Bessel limit of rotation matrices: size and deformation of Na + N₂ from a diffraction pattern

1. Conventions

L_x, L_y, L_z are the generators of rotations in units of ħ, and L_± = L_x ± iL_y. The states |j m⟩ carry Condon–Shortley phases, and

d^j_(m′m)(β) = ⟨j m′| exp(−iβL_y) |j m⟩.

J_μ is the Bessel function and N_0 the Neumann function of order zero. Angles are in radians. Throughout, λ = j + 1/2, or l + 1/2 for an orbital angular momentum.

Since j(j+1) − n(n−1) = λ² − (n − 1/2)², the ladder elements are

⟨j n−1|L_−|j n⟩ = ⟨j n|L_+|j n−1⟩ = λc_n,   c_n = √[1 − (n − 1/2)²/λ²].   (1)

Set c_n = 0 for steps outside the multiplet.

2. Contraction of SO(3) to E(2)

Put Q_x = L_x/λ and Q_y = L_y/λ. Then

[L_z, Q_x] = iQ_y,   [L_z, Q_y] = −iQ_x,   [Q_x, Q_y] = iL_z/λ²,
Q_x² + Q_y² = 1 − (L_z² + 1/4)/λ².

For λ → ∞ at fixed m, the two Q commute and their squares add to 1. This is the algebra of E(2), the rotations and translations of a plane. A rotation by β = x/λ becomes the translation exp(−ixQ_y).

To find its matrix elements, expand exp(−iβL_y) = exp[β(L_− − L_+)/2] in powers of x.

• The term of order p is 1/p! times a sum over at most 2^p paths from m to m′. Each step contributes ±(x/2)c_n, with |n − 1/2| ≤ |m| + p.
• By (1), 0 ≤ 1 − c_n ≤ (n − 1/2)²/λ². Replacing every c_n by 1 changes the term by at most (|x|^p/p!) p(|m| + p)²/λ².
• The sum of these bounds over p converges, so the total change is O(λ⁻²).

With all c_n = 1, L_−/λ is the shift T|n⟩ = |n−1⟩ and L_+/λ is its inverse. The generating function of the Bessel functions gives

exp[x(T − T⁻¹)/2] = Σ_μ J_μ(x) T^μ.

The power that takes m to m′ is μ = m − m′. Hence, for fixed m, m′ and bounded λβ,

d^j_(m′m)(β) = J_(m−m′)(λβ) + O(λ⁻²).   (2)

The argument jβ differs from λβ by x/(2λ), and would leave an error of order 1/λ wherever the Bessel function has nonzero slope.

Example: m′ = 1, m = 2, x = 3, with limit J_1(x) = 0.3391.

j = 10:   d = 0.3530,   λ²(d − J_1) = 1.53
j = 20:   d = 0.3427,   λ²(d − J_1) = 1.52
j = 40:   d = 0.3400,   λ²(d − J_1) = 1.51

The spherical harmonics are Y_lm(θ, φ) = √(λ/2π) d^l_(m0)(θ) e^(imφ). With J_(−m) = (−1)^m J_m, (2) gives

Y_lm(θ, φ) ≈ (−1)^m √(λ/2π) J_m(λθ) e^(imφ).   (3)

3. Hilb's form

For m = m′ = 0 the restriction to bounded λθ can be lifted. Put u = √(sin θ) P_l(cos θ). Legendre's equation becomes

u″ + [λ² + 1/(4θ²)] u = w u,   w(θ) = −(1/4)(1/sin²θ − 1/θ²).

For w = 0 the solutions are u_0 = √θ J_0(λθ) and √θ N_0(λθ), with Wronskian 2/π. Both u and u_0 start as √θ. Variation of constants gives

u(θ) = u_0(θ) + ∫_0^θ G(θ, t) w(t) u(t) dt,
G(θ, t) = (π/2) √(θt) [N_0(λθ) J_0(λt) − J_0(λθ) N_0(λt)].

Nicholson's formula implies J_0(z)² + N_0(z)² ≤ 2/(πz) for z > 0. Therefore |u_0| ≤ √(2/(πλ)) and, by the Cauchy–Schwarz inequality, |G| ≤ 1/λ. Define

W(θ) = ∫_0^θ |w| dt = (1/θ − cot θ)/4.

The p-th iterate of the integral equation is bounded by √(2/(πλ)) (W/λ)^p/p!. Summing over p ≥ 1,

|P_l(cos θ) − √(θ/sin θ) J_0(λθ)| ≤ √(2/(πλ sin θ)) [exp(W/λ) − 1].   (4)

Near θ = 0, W ≈ θ/12, so W/√(sin θ) stays bounded. Hilb's form P_l(cos θ) ≈ √(θ/sin θ) J_0(λθ) thus has an error O(λ^(−3/2)), uniformly on 0 ≤ θ ≤ θ_0 for any θ_0 < π. The bound diverges at π.

For l = 20 and θ = 1, the left side of (4) is 3.3 × 10⁻⁴ and the right side 8.4 × 10⁻⁴.

4. From partial waves to impact parameters

Take the beam along z, with wave number k. Assign to each partial wave the impact parameter

b = (l + 1/2)/k.

Expand the amplitude of a fixed target in harmonics, defining the coefficients Γ_m(b) by

f(θ, φ) = (i/k) Σ_l Σ_m λ i^m Γ_m(b) d^l_(m0)(θ) e^(imφ).   (5)

For a spherical target m = 0, and Γ_0 = 1 − S_l, with S_l the partial-wave S matrix element.

Premises: the Γ_m are bounded, piecewise continuous functions of b/R_0 with finite range, R_0 being the target size, and kR_0 → ∞ at fixed kR_0θ. For each m, (2) then applies and the sum over l is a Riemann sum, Σ_l → k∫db:

f = ik Σ_m (−i)^m e^(imφ) ∫_0^∞ Γ_m(b) J_m(kbθ) b db.   (6)

Hilb's factor √(θ/sin θ) tends to 1 in this limit. Now introduce the profile Γ(b, ψ) = Σ_m Γ_m(b) e^(imψ) and use Bessel's integral,

(1/2π) ∫_0^2π e^(imψ) exp[−iz cos(ψ − φ)] dψ = (−i)^m J_m(z) e^(imφ).

Equation (6) becomes a Fourier transform over the impact-parameter plane:

f = (ik/2π) ∫∫ Γ(b, ψ) exp[−ikbθ cos(ψ − φ)] b db dψ.   (7)

5. Fraunhofer model of Na + N₂

Model premises:

• Na is structureless. N₂ is a rigid rotor, initially in the level j_r = 0.
• The pair interacts through a sharp surface r = R_0 + δ P_2(cos γ), with γ measured from the molecular axis.
• Γ = 1 inside the shadow of this surface and Γ = 0 outside.
• The collision is sudden. The axis stays fixed, k is the same in all channels, and transition amplitudes are matrix elements of f between rotor states.
• Each cross section is kept to its lowest order in δ. The expansion parameters are ε = |δ|/R_0 and εx, where now x = kR_0θ.

Let the axis have polar angles ϑ, χ. The deformation moves the grazing point out of the equatorial plane by O(δ), which changes the shadow radius at second order. To first order the shadow edge is therefore b = R_0 + ξ(ψ), with

ξ = δ P_2(sin ϑ cos(ψ − χ)) = δ [−(1/2) P_2(cos ϑ) + (3/4) sin²ϑ cos 2(ψ − χ)].

The disc b < R_0 gives, from (6),

f_0 = ikR_0² J_1(x)/x.

As a check on the assignment of b, take kR_0 = 20 and x = 2. The disc holds the waves l = 0 to 19. Their sum Σ λP_l(cos θ) is 115.5, and the integral (kR_0)² J_1(x)/x is 115.3.

The strip between R_0 and the edge has area element R_0 ξ dψ. By (7) it adds

f_1 = −ikR_0δ [(1/2) P_2(cos ϑ) J_0(x) + (3/4) sin²ϑ cos 2(φ − χ) J_2(x)].

As a function of the axis, f_0 is constant and f_1 is a harmonic of rank 2. So f_0 is elastic, and f_1 drives j_r = 0 → 2. By closure, the sum over final projections is the orientation average of |f_1|². The cross term averages to zero, P_2² to 1/5, and sin⁴ϑ cos²2(φ − χ) to 4/15. The differential cross sections are

I_el(θ) = (kR_0²)² [J_1(x)/x]²,   (8)
I_rot(θ) = (kR_0δ)² H(x)/20,   H = J_0² + 3J_2².   (9)

The elastic minima lie at the zeros z_n of J_1. There J_2 = −J_0, so H = 4J_0² and the inelastic signal is nonzero. Equation (9) contains δ², so these cross sections leave the sign of δ undetermined.

6. The problem

The following values are made for the exercise and rounded as data are. Energy and angles refer to the centre-of-mass frame. Errors are standard deviations, taken as independent.

• Masses: 22.99 amu for Na and 28.01 amu for N₂.
• Collision energy: E = 100 ± 3 meV.
• First three elastic minima: θ_1 = 0.0414, θ_2 = 0.0747, θ_3 = 0.1091, each with reading error σ_θ = 0.0005.
• Set detector angles: θ_A = 0.041, θ_B = 0.055, θ_C = 0.075, without reading error.
• Intensity ratio: ρ = I_rot(θ_A)/I_el(θ_B) = 0.012 ± 0.001.
• Control ratio: ρ′ = I_rot(θ_C)/I_el(θ_B) = 0.0069 ± 0.0006.
• Angle scale: every true angle is 1 + κ times the stated one, with κ = 0 and σ_κ = 0.01.

Find R_0 and |δ|, their errors and their correlation. Test the result against ρ′.

7. Inversion

Wave number. The reduced mass is M = 12.63 amu, so k = √(2ME)/ħ = 24.58 Å⁻¹.

Size. Put a = kR_0. By (8), θ_n = z_n/a, with z_1 = 3.8317, z_2 = 7.0156 and z_3 = 10.173. This is linear in 1/a. Minimising Σ(θ_n − z_n/a)² gives

1/a = Σ z_nθ_n / Σ z_n².   (10)

The result is a = 93.4, so R_0 = a/k = 3.80 Å. The squared residuals sum to 1.4 σ_θ², for two degrees of freedom.

Deformation. With x_A = aθ_A and x_B = aθ_B, dividing (9) by (8) gives

ρ = ε² g,   g = x_B² H(x_A) / [20 J_1(x_B)²].   (11)

Here x_A = 3.829, x_B = 5.136 and g = 7.43. Hence ε = √(ρ/g) = 0.0402 and |δ| = εR_0 = 0.153 Å. The expansion parameter εx is 0.15 at θ_A and 0.41 at the third minimum.

Control. Equation (9) predicts ρ′ = ρ H(aθ_C)/H(x_A) = 0.0067. This lies within one standard deviation of the given value, which was not used in the fit.

Compared with the elastic cross section (8), the rotational cross section (9) is weak and oscillates nearly in antiphase. The figure shows both for the fitted R_0 = 3.80 Å and |δ| = 0.153 Å at E = 100 meV, with I_rot multiplied by 50. The angles θ_A and θ_C lie at the first two elastic minima, where the rotational signal remains, and θ_B lies at the elastic side maximum between them.

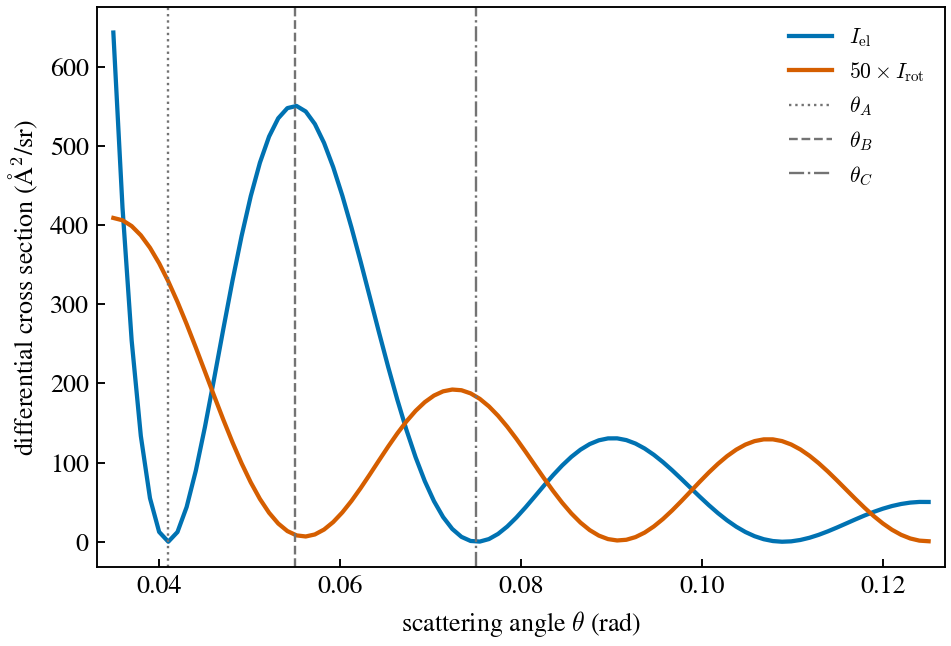

8. Propagation of errors

Work to first order in the errors. Let â be the value of (10) computed from the stated angles.

Reading errors. Equation (10) is linear in the θ_n, so the variance of 1/â is σ_θ²/Σz_n². The relative error of â is

η = âσ_θ/√(Σ z_n²) = 0.36 %.

Calibration. The true a is â/(1 + κ), and k ∝ √E. Therefore

d ln R_0 = d ln â − κ − (1/2) d ln E.   (12)

In x_A and x_B the factor 1 + κ cancels between a and the angle, and E does not enter. So g depends on the data through â alone. Use J_0′ = −J_1, J_2′ = J_1 − 2J_2/x and (J_1/x)′ = −J_2/x:

s = d ln g/d ln â = x_A H′(x_A)/H(x_A) + 2x_B J_2(x_B)/J_1(x_B),
H′ = 2J_1(3J_2 − J_0) − 12J_2²/x.

With x_A at an elastic minimum (J_1 = 0) and x_B at an elastic side maximum (J_2 = 0), this reduces to s = −3. The set angles give s = −2.97. From (11) and |δ| = εR_0,

d ln ε = (1/2) d ln ρ − (s/2) d ln â,   (13)
d ln |δ| = (1/2) d ln ρ + (1 − s/2) d ln â − κ − (1/2) d ln E.   (14)

By (13), the relative deformation is independent of both the energy and the angle calibration.

Variances. Define the calibration error C and the ratio error r by

C² = σ_κ² + (σ_E/2E)²,   r = σ_ρ/(2ρ).

The data give C = 1.8 % and r = 4.2 %. Independent contributions to (12)–(14) add in quadrature:

(σ_R/R_0)² = η² + C²,
(σ_ε/ε)² = r² + (s/2)²η²,
(σ_δ/δ)² = r² + (1 − s/2)²η² + C².

The relative errors are 1.8 % for R_0, 4.2 % for ε and 4.6 % for |δ|. Calibration supplies most of the variance of R_0, and the intensity ratio most of that of |δ|.

The terms shared by (12) and (14) give

cov(ln R_0, ln |δ|) = (1 − s/2)η² + C²,

and a correlation coefficient of 0.42.

Result. Under the premises of sections 4 and 5 (large kR_0 at fixed x, sharp shadow, sudden collision, lowest order in δ), the exercise data fix the model parameters as

R_0 = 3.80 ± 0.07 Å,
|δ| = 0.153 ± 0.007 Å,
|δ|/R_0 = 0.0402 ± 0.0017.